# Two crack lengths in one specimen

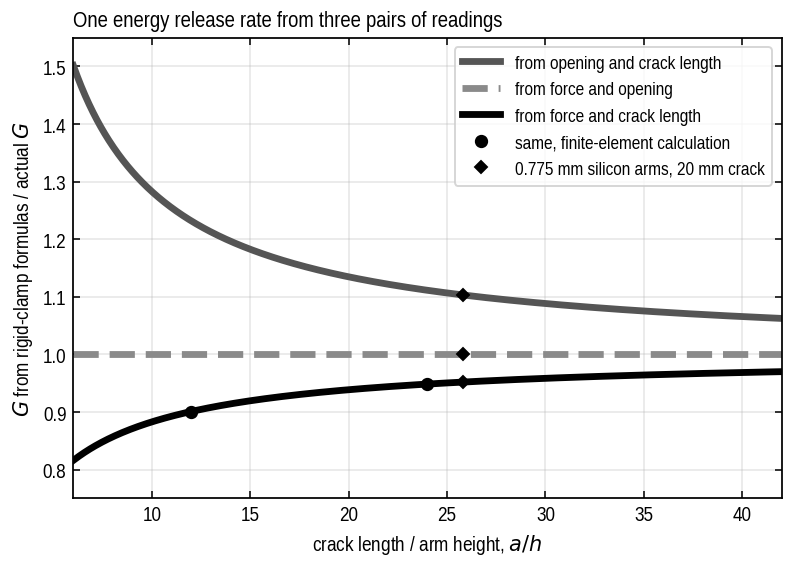

Double-cantilever beams, root correction from finite elements. The two solid curves separate towards short cracks, while the dashed one stays flat. It is the only one that never uses the measured crack length $a$. Could the whole split be a length error?

At fixed readings, the force route goes as $a^2$ and the opening route as $a^{-4}$. If the compliance follows $(a+\delta)^3$, with $\delta$ the extra length due to root compliance, then upper over lower is $(1+\delta/a)^6$.

Silicon arms, $a=20$ mm: dividing the top diamond by the bottom one gives about 1.16. The sixth root is 1.025, so $\delta\approx0.025\times20=0.5$ mm.

Test on the left round point. The root correction was set at the right one, so this one is free to disagree. For the same arm height $h$, $a/h=12$ means $a=9.3$ mm. A constant $\delta$ predicts $(1+0.5/9.3)^{-2}\approx0.90$ for the force route. The point sits at 0.90.

So compliance and microscope each give a crack length, and their difference is what splits the curves. The cubic compliance is a close approximation; the round points check only the force route. On the bench, a tip located 0.5 mm too near the load would add an equal shift at every crack length. Arms of another height would separate the two: only the root's share scales with $h$.